# Ambarzumian's theorem: solution key

## Problem

Let $q$ be real and continuous on $[0,\pi]$, and let $\lambda_0<\lambda_1<\dots$ be the eigenvalues of

$$Ly\equiv-y''+q(x)\,y=\lambda y,\qquad y'(0)=y'(\pi)=0. \tag{1}$$

Write

$$\bar q=\frac1\pi\int_0^\pi q\,dx,\qquad M=\max_{[0,\pi]}|q|.$$

**(a)** Solve the case $q=0$, and show for general $q$ that $|\lambda_n-n^2|\le M$.

**(b)** Show that $\lambda_n-n^2\to\bar q$ as $n\to\infty$.

**(c)** Show that $\lambda_0\le\bar q$, with equality if and only if $q$ is constant.

**(d)** Deduce Ambarzumian's theorem: if $\lambda_n=n^2$ for $n=0,1,2,\dots$, then $q=0$. Show that $\lambda_0=0$ alone does not suffice.

**(e)** Apply the results to the Ginzburg–Landau transition of a film whose local critical temperature varies across its thickness.

## Premises and conventions

All functions are real. The inner product is $\langle f,g\rangle=\int_0^\pi fg\,dx$, and $\|f\|^2=\langle f,f\rangle$. The quadratic form of the problem is

$$Q[y]=\int_0^\pi\left(y'^2+q\,y^2\right)dx.$$

The following standard theorems are used.

1. **Sturm–Liouville theorem.** The eigenvalues of (1) are real and simple and increase to infinity. The normalised eigenfunctions $y_n$ form a complete orthonormal set in $L^2(0,\pi)$, and $y_n$ has $n$ zeros in $(0,\pi)$.
2. **Min–max principle.** With $V$ running over the $(n+1)$-dimensional spaces of continuously differentiable functions on $[0,\pi]$,
$$\lambda_n=\min_V\ \max_{y\in V,\ y\ne0}\frac{Q[y]}{\|y\|^2}.$$
3. **Riemann–Lebesgue lemma.** For integrable $q$, $\int_0^\pi q\cos kx\,dx\to0$ as $k\to\infty$.

Parseval's relation and the Cauchy–Schwarz inequality are used as well.

If $f$ and $g$ are twice continuously differentiable and obey the boundary conditions of (1), integration by parts gives

$$\langle f,Lg\rangle=\big[-fg'\big]_0^\pi+\int_0^\pi\left(f'g'+qfg\right)dx=\langle Lf,g\rangle, \tag{2}$$

because the boundary term vanishes and the remaining integral is symmetric in $f$ and $g$. With $q=0$, the same symmetry holds for $-d^2/dx^2$.

## (a) The free problem and a first bound

For $q=0$, equation (2) with $f=g=y$ gives $\lambda\|y\|^2=\|y'\|^2\ge0$. The solution with $y'(0)=0$ is therefore a multiple of $\cos(\sqrt\lambda\,x)$. The condition at $\pi$ reads $\sqrt\lambda\,\sin(\sqrt\lambda\,\pi)=0$, so $\lambda=n^2$. The normalised eigenfunctions are

$$\varphi_0=\frac1{\sqrt\pi},\qquad \varphi_n=\sqrt{\frac2\pi}\,\cos nx\quad(n\ge1),$$

and they are complete by premise 1.

For general $q$ and any trial function $y\neq0$,

$$\frac{\|y'\|^2}{\|y\|^2}-M\le\frac{Q[y]}{\|y\|^2}\le\frac{\|y'\|^2}{\|y\|^2}+M.$$

Taking the maximum over $V$ and then the minimum over all $V$ preserves both inequalities. The min–max values of $\|y'\|^2/\|y\|^2$ are the free eigenvalues $n^2$. Hence

$$|\lambda_n-n^2|\le M. \tag{3}$$

## (b) The high eigenvalues determine the mean of $q$

**Step 1: expansion in cosines.** Fix $n$ with $2n-1>2M$, and write

$$y_n=\sum_{m\ge0}c_m\varphi_m=c_n\varphi_n+r,$$

where $r$ collects the terms with $m\ne n$. Take the inner product of $-y_n''+qy_n=\lambda_ny_n$ with $\varphi_m$. By (2), $\langle\varphi_m,-y_n''\rangle=m^2c_m$, so

$$(\lambda_n-m^2)\,c_m=\langle\varphi_m,q\,y_n\rangle. \tag{4}$$

**Step 2: bound on the remainder.** The square nearest to $n^2$ is $(n-1)^2$, so $|n^2-m^2|\ge2n-1$ for $m\ne n$. With (3) and the triangle inequality,

$$|\lambda_n-m^2|\ge D,\qquad D=2n-1-M>M.$$

Square (4), sum over $m\ne n$ and apply Parseval's relation:

$$\|r\|^2=\sum_{m\ne n}c_m^2\le\frac1{D^2}\sum_{m\ge0}\langle\varphi_m,qy_n\rangle^2=\frac{\|qy_n\|^2}{D^2}\le\frac{M^2}{D^2}.$$

Since $y_n$ is normalised and $r$ is orthogonal to $\varphi_n$,

$$c_n^2=1-\|r\|^2\ge1-\frac{M^2}{D^2}>0.$$

**Step 3: the diagonal equation.** For $m=n$, equation (4) becomes

$$(\lambda_n-n^2)\,c_n=c_n\langle\varphi_n,q\varphi_n\rangle+\langle\varphi_n,q\,r\rangle.$$

The Cauchy–Schwarz inequality bounds the magnitude of the last term by $M\|r\|\le M^2/D$. Division by $c_n$ gives

$$\big|\lambda_n-n^2-\langle\varphi_n,q\varphi_n\rangle\big|\le\frac{M^2/D}{\sqrt{1-M^2/D^2}}=\frac{M^2}{\sqrt{(D-M)(D+M)}}.$$

**Step 4: the limit.** From $2\cos^2nx=1+\cos2nx$,

$$\langle\varphi_n,q\varphi_n\rangle=\bar q+\frac1\pi\int_0^\pi q\cos2nx\,dx.$$

Inserting this and the value of $D$ yields

$$\left|\lambda_n-n^2-\bar q-\frac1\pi\int_0^\pi q\cos2nx\,dx\right|\le B_n,\qquad B_n=\frac{M^2}{\sqrt{(2n-1)(2n-1-2M)}}. \tag{5}$$

As $n\to\infty$, $B_n\to0$, and the integral tends to zero by premise 3. Therefore

$$\boxed{\lim_{n\to\infty}\left(\lambda_n-n^2\right)=\bar q.} \tag{6}$$

## (c) The constant trial function

The constant $\varphi_0$ obeys the boundary conditions, and $L\varphi_0=q\varphi_0$. Its expectation value is

$$\langle\varphi_0,L\varphi_0\rangle=\frac1\pi\int_0^\pi q\,dx=\bar q.$$

Expand it in the eigenfunctions of $L$, with coefficients $a_n=\langle y_n,\varphi_0\rangle$. By (2), the coefficients of $L\varphi_0$ are $\langle y_n,L\varphi_0\rangle=\lambda_na_n$. Parseval's relation then gives

$$\sum_{n\ge0}a_n^2=1,\qquad\sum_{n\ge0}\lambda_na_n^2=\bar q.$$

Subtract $\lambda_0$ times the first sum from the second:

$$\bar q-\lambda_0=\sum_{n\ge1}(\lambda_n-\lambda_0)\,a_n^2. \tag{7}$$

Each factor $\lambda_n-\lambda_0$ is positive, so

$$\boxed{\lambda_0\le\bar q.} \tag{8}$$

**Equality forces a constant $q$.** If $\lambda_0=\bar q$, every term of (7) vanishes, so $a_n=0$ for $n\ge1$. By completeness $\varphi_0=a_0y_0$, which makes the constant an eigenfunction with eigenvalue $\lambda_0$. The differential equation reduces to $q(x)\varphi_0=\lambda_0\varphi_0$, and thus $q(x)=\lambda_0$ at every point.

**A constant $q$ gives equality.** If $q=C$, the eigenfunctions are the $\varphi_n$ and the eigenvalues are $n^2+C$. Hence $\lambda_0=C=\bar q$.

## (d) The theorem

Suppose that $\lambda_n=n^2$ for all $n\ge0$. Equation (6) gives $\bar q=0$. The hypothesis for $n=0$ gives $\lambda_0=0$. The constant trial function thus attains the lowest eigenvalue, and by (c) the function $q$ is a constant equal to $\lambda_0$:

$$\boxed{\lambda_n=n^2\ \text{ for all } n\ge0\quad\Longrightarrow\quad q\equiv0.}$$

More generally, (6) and (8) combine into

$$\lambda_0\le\lim_{n\to\infty}(\lambda_n-n^2),$$

with equality if and only if $q$ is constant. These results hold under the premises used: a real continuous $q$ on $[0,\pi]$ and Neumann conditions at both ends.

**The lowest eigenvalue alone does not suffice.** For real $s\ne0$ take $y=e^{s\cos x}$. Its derivative $y'=-s\sin x\;y$ vanishes at both ends, and $y''=(s^2\sin^2x-s\cos x)\,y$. It therefore solves (1) with $\lambda=0$ for

$$q=s^2\sin^2x-s\cos x.$$

Since $y$ has no zeros, premise 1 identifies it as the lowest eigenfunction. So $\lambda_0=0$ although $q$ is not constant. By (6), the high eigenvalues distinguish this potential from $q=0$, because $\lambda_n-n^2\to\bar q=s^2/2$.

## (e) Transition temperature of a superconducting film

**Model.** A film occupies $0\le z\le d$ in zero magnetic field. Its order parameter $\psi(z)$ is taken as real and independent of the in-plane coordinates. The local critical temperature $T_c(z)$ is continuous, with thickness average $\bar T$. The Ginzburg–Landau free energy per area, relative to the normal state, is taken as

$$\mathcal F=A\int_0^d\left[\xi_0^2\,\bar T\left(\frac{d\psi}{dz}\right)^2+\big(T-T_c(z)\big)\psi^2+\frac g2\,\psi^4\right]dz.$$

Here $A$, $g$ and the coherence length $\xi_0$ are positive constants. There is no surface term, so free variation of $\psi$ at the faces gives $d\psi/dz=0$ at $z=0$ and $z=d$.

**Reduction to (1).** Put $x=\pi z/d$, $y(x)=\psi(z)$ and

$$\Theta=\frac{\pi^2\xi_0^2\,\bar T}{d^2},\qquad q=\frac{\bar T-T_c}{\Theta},\qquad\lambda=\frac{\bar T-T}{\Theta}.$$

Then $T-T_c=\Theta(q-\lambda)$, and the quadratic part of $\mathcal F$ is

$$\mathcal F_2=\frac{A\Theta d}{\pi}\left(Q[y]-\lambda\|y\|^2\right).$$

Its Euler–Lagrange problem is (1). For $\lambda\le\lambda_0$, premise 2 gives $\mathcal F_2\ge0$, and the positive quartic term makes $\psi=0$ the minimum. For $\lambda>\lambda_0$, a sufficiently small multiple of $y_0$ makes $\mathcal F$ negative. The film therefore becomes superconducting at

$$T_*=\bar T-\Theta\lambda_0.$$

By construction $\bar q=0$, so (8) gives $T_*\ge\bar T$, with equality if and only if $T_c(z)$ is uniform. By (d), no nonuniform profile has the spectrum of the uniform film.

**Cosine profile.** Let $T_c(z)=\bar T+\Delta T\cos(\pi z/d)$ with $\Delta T>0$. Then $q=-b\cos x$, with $b=\Delta T/\Theta=M$. From $2\cos x\cos mx=\cos(m+1)x+\cos(m-1)x$, the matrix $H_{mn}=\langle\varphi_m,L\varphi_n\rangle$ is symmetric and tridiagonal, with

$$H_{mm}=m^2,\qquad H_{01}=-\frac b{\sqrt2},\qquad H_{m,m+1}=-\frac b2\quad(m\ge1).$$

The trial function $\varphi_0+t\varphi_1$ has the quotient

$$\frac{Q}{\|y\|^2}=\frac{t^2-\sqrt2\,bt}{1+t^2}.$$

Its minimum over $t$ is the lower eigenvalue of the leading $2\times2$ block, that is, the lower root of $\mu(\mu-1)=b^2/2$. Thus

$$\lambda_0\le\mu=\frac{1-\sqrt{1+2b^2}}2<0,\qquad T_*\ge\bar T-\Theta\mu>\bar T.$$

**Numbers.** Take a model film of thickness $d$ = 100 nm, with the assumed parameters $\bar T$ = 9 K, $\Delta T$ = 0.5 K and $\xi_0$ = 10 nm. Then $\Theta$ = 0.888 K and $b$ = 0.563. The two-term trial function gives $\mu$ = -0.1391, so $T_*$ exceeds $\bar T$ by at least 0.1235 K.

Diagonalising $H$ in the first 30 cosines gives the values below. Both $\bar q$ and the integral in (5) vanish for this profile, so (5) reduces to $|\lambda_n-n^2|\le B_n$. Its condition $2n-1>2b$ holds for $n\ge2$.

| $n$ | $\lambda_n-n^2$ | $B_n$ |
|---|---|---|
| 0 | -0.14120 | not applicable |
| 1 | 0.11459 | not applicable |
| 2 | 0.01076 | 0.1336 |
| 3 | 0.00453 | 0.0720 |
| 5 | 0.00160 | 0.0376 |
| 10 | 0.00040 | 0.0172 |

The shifts for $n\ge2$ lie within their bounds, which tend to zero. The lowest eigenvalue lies strictly below $\bar q=0$, as (c) requires of a nonconstant $q$. The model film becomes superconducting at $T_*$ = 9.125 K, which is 0.1254 K above the transition of a uniform film with the same mean critical temperature.

The rise $T_*-\bar T$ vanishes only for the uniform film, as (c) requires, and grows with the amplitude $\Delta T$ of the cosine profile. The two-term bound $-\Theta\mu$ follows the value $-\Theta\lambda_0$ from the diagonalisation closely at small $\Delta T$ and falls further below it as $\Delta T$ increases. Both curves are drawn for fixed $d$ = 100 nm, $\bar T$ = 9 K and $\xi_0$ = 10 nm.

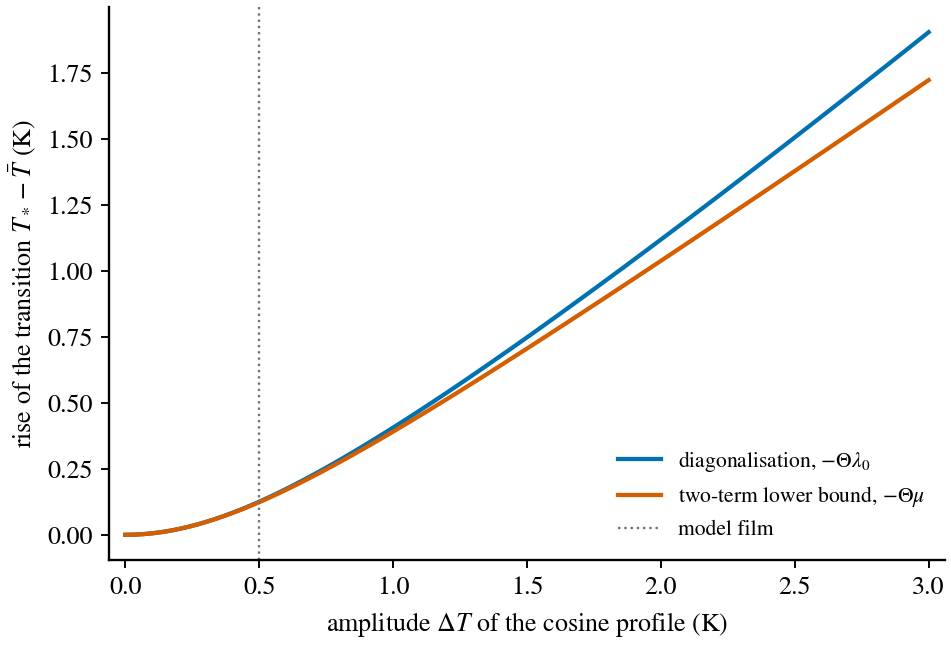

